When a defect in a crystal emits light, it can do so without creating or removing a single lattice vibration. The zero-phonon weight measures how well the vibrational states fit together for this: at zero temperature, it is the squared overlap of the lowest vibrational wavefunctions before and after emission. In this harmonic model, the lattice has softer vibrations in the excited state than in the ground state: a number of modes all have their frequencies lowered by the same percentage. This changes the weight through two factors, one raising it and one reducing it. Cover the legend before you look.

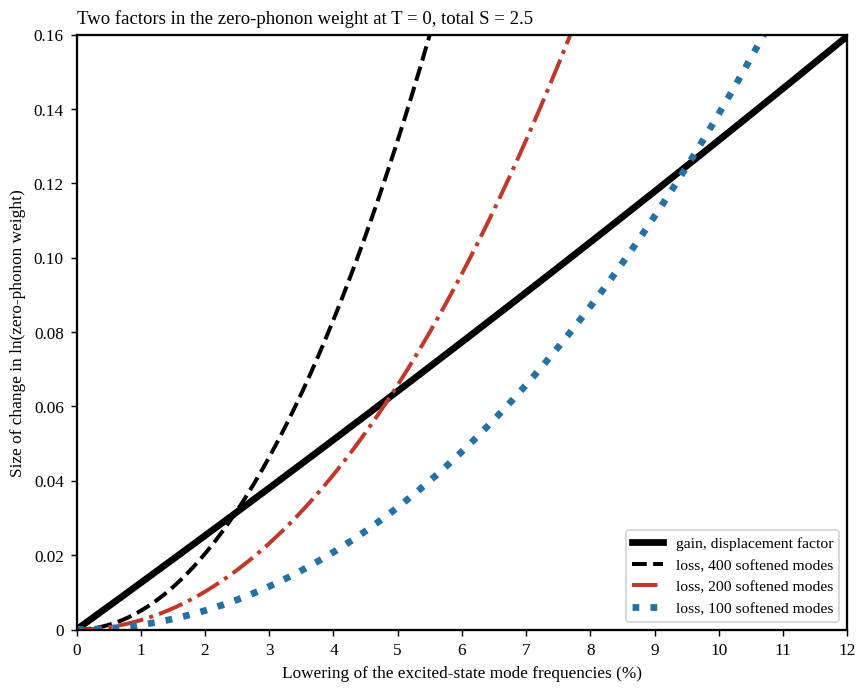

**Your task**

1. One curve shows the gain, which comes from the shift of the atoms between the two states. The other three show the loss, which comes from the changed width of the vibrational wavefunctions, for 100, 200 and 400 softened modes. Assign all four.
2. No curve is drawn for the number of modes at which gain and loss cancel at 7% softening. Estimate that number.

**Line of reasoning**

Look at the lower left corner and imagine continuing to the other side of zero, where the excited-state vibrations are stiffer instead of softer.

A softer vibration has a wider wavefunction, which reaches further towards the shifted ground-state position, so the overlap grows. A stiffer one reaches less far, and the overlap shrinks. An effect that changes sign at zero in this way can pass through it with a slope. Only one curve leaves the corner at a clear slant: that is the gain.

The loss behaves differently. Two wavefunctions with the same centre overlap perfectly only if their widths match, and a mismatch in either direction costs overlap. The loss therefore has its minimum at zero and must start flat, growing roughly as the square of the softening.

To order the three flat starters, use the logarithm on the vertical axis. Each softened mode multiplies the weight by the same factor slightly below 1, so in the logarithm the losses add: twice the modes, twice the height. Check this on the vertical line at 4%. The steepest curve belongs to 400 modes, the lowest to 100. The gain needs only one curve because the total coupling, $S = 2.5$, is held fixed however many modes share it.

Now the missing number. At 7%, read the height of the gain and that of the lowest loss curve. Their ratio tells you how many times 100 modes are needed for balance. You should find a little under 1.4, hence **about 140 modes**.

The crossings offer a second route. With $p$ the softening in per cent and $m$ the number of modes, the gain grows roughly as $p$ and the loss as $m p^2$. They balance when $m p$ has a nearly fixed value. Take the crossing for 200 modes, multiply its $p$ by 200 and divide by 7: again about 140.

With fewer modes than this, a 7% softening raises the zero-phonon weight; with more, it lowers it.